[1] "μ = 128 √(2π) ε² (kT)^(3/2) / (e³ √m N_I G(b))"

The logarithmic factor and its argument are

G(z) = ln(1 + z) − z/(1 + z),
b = 24 m ε (kT)² / (ħ² e² n′).

Units are SI. ε = ε_r ε₀ is the static permittivity, taken as a scalar, and e > 0 is the elementary charge, so an electron carries −e. N_I counts all singly charged centres, donors and acceptors alike. n′ is the density that screens them; comment [2] shows how it differs from the electron density n.

The premises are these. The band is parabolic and isotropic, with mass m and energy E = ħ²k²/2m measured from its edge. The electrons are nondegenerate. The centres sit at independent random positions, and scattering from them is elastic, treated in first Born approximation, and the sole scattering process. The applied field is weak and uniform.

[2] "screened by the density n′"

Let φ(r) be the static potential around one centre. It shifts the band edge and the donor levels together by −eφ, while the Fermi level stays fixed. Let N_D be the donor density, N_D⁺ its ionised part and N_A the density of acceptors, all negatively charged. In local equilibrium

n(φ) = n exp(eφ/kT),
N_D⁺(φ) = N_D / [1 + A exp(eφ/kT)], with A = (N_D − N_D⁺)/N_D⁺.

The constant A is fixed by the occupation at φ = 0, so the spin degeneracy of the donor level has been absorbed in it. Differentiation at φ = 0 gives

dn/dφ = (e/kT) n,
dN_D⁺/dφ = −(e/kT) N_D⁺ (N_D − N_D⁺)/N_D.

The charge density is e(N_D⁺ − N_A − n). To first order in φ it therefore changes by −e² n′ φ/kT, with

n′ = n + N_D⁺ (N_D − N_D⁺)/N_D.

Neutrality at φ = 0 requires N_D⁺ = n + N_A, hence

n′ = n + (n + N_A)(N_D − N_A − n)/N_D.

The second term comes from electrons changing places among donors. It vanishes when every donor is ionised, and then n′ = n.

[3] "the potential of a centre is e^(−r/L)/r"

Away from the centre, Poisson's equation with the induced charge of comment [2] reads

∇²φ = φ/L², L² = ε kT/(e² n′).

For a spherical potential ∇²φ = (1/r) d²(rφ)/dr², so rφ is a combination of exp(−r/L) and exp(+r/L). The growing solution is excluded because φ must vanish far away. Gauss's law on a small sphere fixes the prefactor. The potential energy of an electron is then

V(r) = ∓ C exp(−r/L)/r, C = e²/(4π ε),

with the upper sign for a donor and the lower for an acceptor. Since φ diverges at r = 0, the condition e|φ| ≪ kT cannot hold there. Using the linear response at all r is a further premise.

[4] "the Born matrix element"

Take plane waves normalised in a volume Ω, and let q = |k′ − k|. The angular part of the Fourier integral gives 4π sin(qr)/(qr), so

∫ V exp(−i(k′ − k)·r) d³r = ∓ (4π C/q) ∫₀^∞ sin(qr) exp(−r/L) dr = ∓ (e²/ε) / (q² + L⁻²).

The last step uses ∫₀^∞ sin(qr) exp(−r/L) dr = q/(q² + L⁻²).

For many centres at positions R_j with signs s_j = ±1, the squared matrix element contains the factor |Σ_j s_j exp(−i(k′ − k)·R_j)|². Averaged over independent random positions, the cross terms vanish for q ≠ 0 and the diagonal terms add up to N_I Ω. Donors and acceptors thus contribute equally: compensation removes carriers but adds scatterers. The golden rule gives

W(k→k′) = (2π/ħ) (N_I/Ω) (e²/ε)² δ(E′ − E) / (q² + L⁻²)².

[5] "weighted with 1 − cos θ"

Write the distribution as f = f₀ + f₁, with f₁ linear in the field F. In an isotropic band f₁(k) = g(E) F·k. Scattering is elastic and W is symmetric in k and k′, so the collision term is

Σ_k′ W(k→k′) [f₁(k′) − f₁(k)].

W depends on the angle θ between k and k′, but not on the azimuth of k′ about k. The azimuthal average of k′ is k cos θ. The collision term therefore equals −f₁(k)/τ, with

1/τ = Σ_k′ W(k→k′) (1 − cos θ).

The weight follows from the form of f₁; it is not an added assumption. It also removes the term q = 0 set aside in comment [4].

[6] "the angular integral yields G"

Scattering conserves spin, so the final states are counted for one spin:

Σ_k′ δ(E′ − E)(…) = Ω (m k/(4π² ħ²)) ∫₋₁¹ (…) d(cos θ).

Set u = 1 − cos θ. Elastic scattering has k′ = k, so q² = 2k²u. With β = 4k²L²,

∫₀² u du/(2k²u + L⁻²)² = (1/(4k⁴)) ∫₀² u du/(u + 2/β)².

Splitting u = (u + 2/β) − 2/β gives

∫₀² u du/(u + 2/β)² = [ln(u + 2/β) + (2/β)/(u + 2/β)]₀² = ln(1 + β) + 1/(1 + β) − 1 = G(β).

Collecting factors,

1/τ = (2π/ħ) N_I (e⁴/ε²) (m k/(4π² ħ²)) G(β)/(4k⁴) = N_I e⁴ m G(β)/(8π ε² ħ³ k³).

Now ħk = √(2mE), so ħ³k³ = 2√2 m^(3/2) E^(3/2), and

τ(E) = 16√2 π ε² √m E^(3/2) / (N_I e⁴ G(β)),
β(E) = 8 m E ε kT/(ħ² e² n′).

Without screening n′ → 0, so β → ∞ and G diverges. Screening makes the rate finite by limiting small-angle scattering.

[7] "averaging τ over energy"

The field changes k at the rate −eF/ħ. The steady Boltzmann equation to first order is

−(e/ħ) F·∇_k f₀ = −f₁/τ.

For nondegenerate electrons f₀ ∝ exp(−E/kT), and ∇_k E = ħv. Hence

f₁ = −(eτ/kT) (F·v) f₀.

The mean velocity is Σ v f₁/Σ f₀. Averaging v(F·v) over directions gives F v²/3, so the drift is opposite to F, with mobility

μ = (e/(3kT)) ⟨τ v²⟩.

The brackets denote the thermal average, with the density of states proportional to √E. Put v² = 2E/m and x = E/kT:

μ = (2e/(3m)) ∫₀^∞ τ x^(3/2) e^(−x) dx / ∫₀^∞ x^(1/2) e^(−x) dx.

The denominator is √π/2. Substituting τ(E) leaves the energy integral

J = ∫₀^∞ x³ e^(−x)/G(β) dx.

Half of the exponent 3 comes from τ. The other half comes from v² together with the density of states.

[8] "evaluate the logarithm at E = 3kT"

The factor x³e^(−x) has its maximum where 3/x − 1 = 0, that is at x = 3. This is the energy at which G is held fixed. Inserting E = 3kT in β(E) gives

b = 24 m ε (kT)²/(ħ² e² n′).

The sense in which G varies slowly can be read from its logarithmic slope,

d ln G/d ln β = β²/[(1 + β)² G(β)].

With G held at G(b), J = 6/G(b), because ∫₀^∞ x³ e^(−x) dx = 6. The numerical factor of the average is (2/3)·6/(√π/2) = 8/√π, so

μ = (e/m) (8/√π) · 16√2 π ε² √m (kT)^(3/2)/(N_I e⁴ G(b))
  = 128 √(2π) ε² (kT)^(3/2) / (e³ √m N_I [ln(1 + b) − b/(1 + b)]).

This is the Brooks–Herring mobility. If the logarithm is not frozen, β = bx/3 and the result is multiplied by J G(b)/6.

[9] "in the Born approximation"

First order in V replaces the electron wave near a centre by the incident plane wave. A test is the size of the first correction ψ₁ at r = 0, relative to an incident wave of unit amplitude. The outgoing Green function gives

ψ₁(0) = −(m/(2πħ²)) ∫ (e^(ikr)/r) V(r) e^(ik·r) d³r
      = ± (2mC/(ħ²k)) ∫₀^∞ e^(ikr) sin(kr) e^(−r/L) dr/r.

The radial integral equals ½ arctan(2kL) + (i/4) ln(1 + 4k²L²). With v = ħk/m and β = 4k²L²,

|ψ₁(0)| = (C/(ħv)) √{[½ ln(1 + β)]² + arctan²√β}.

The replacement is justified at the centre when this is much smaller than one.

[10] "for example, compensated β-Ga₂O₃"

Take T = 150 K and N_I = 10¹⁷ cm⁻³. The relative permittivity is ε_r = 10.2, the compiled room-temperature static value along a* (Gopalan 2020). The model applies it in all directions and at the stated temperature. The effective mass is assumed to be m = 0.3 electron masses, the electron density n = 2 × 10¹⁶ cm⁻³ and the donor density N_D = 8 × 10¹⁶ cm⁻³.

Since N_I = N_D⁺ + N_A = n + 2N_A, the acceptor density is N_A = (N_I − n)/2 = 4.00 × 10¹⁶ cm⁻³. Comment [2] then gives n′ = 3.50 × 10¹⁶ cm⁻³, which is larger than n because some donors are neutral. The screening length is L = 14.4 nm.

The occupation of a band-edge state is n/N_c, with N_c = 2[mkT/(2πħ²)]^(3/2). It is 0.0137, below one tenth, in keeping with nondegenerate statistics.

The logarithm has b = 254 and G(b) = 4.55. The mobility is

μ = 2520 cm² V⁻¹ s⁻¹.

The logarithmic slope of G at b is 0.218. Integrating over energy without freezing G multiplies the mobility by 0.980.

At E = 3kT the test of comment [9] gives |ψ₁(0)| = 3.17. This exceeds one, so these inputs do not justify replacing the wave at the centre by the incident wave. The mobility found here is the value of the first-Born model for the assumed parameters, not a prediction for the material.

The first correction |ψ₁(0)|, relative to an incident wave of unit amplitude, is plotted against E/kT at T = 150 K, with ε_r = 10.2, m = 0.3 electron masses and n′ = 3.50 × 10¹⁶ cm⁻³ held fixed. It falls with increasing energy but stays above one throughout the plotted range, so the failure of the test does not depend on the choice E = 3kT.

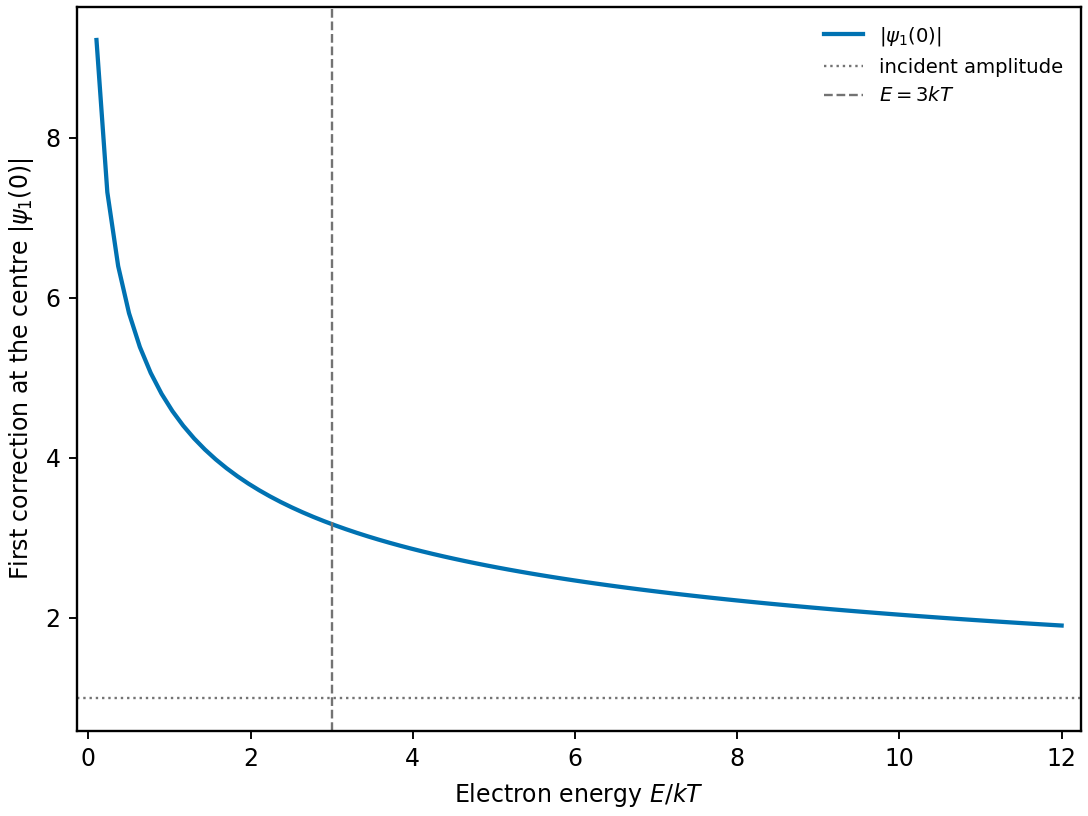

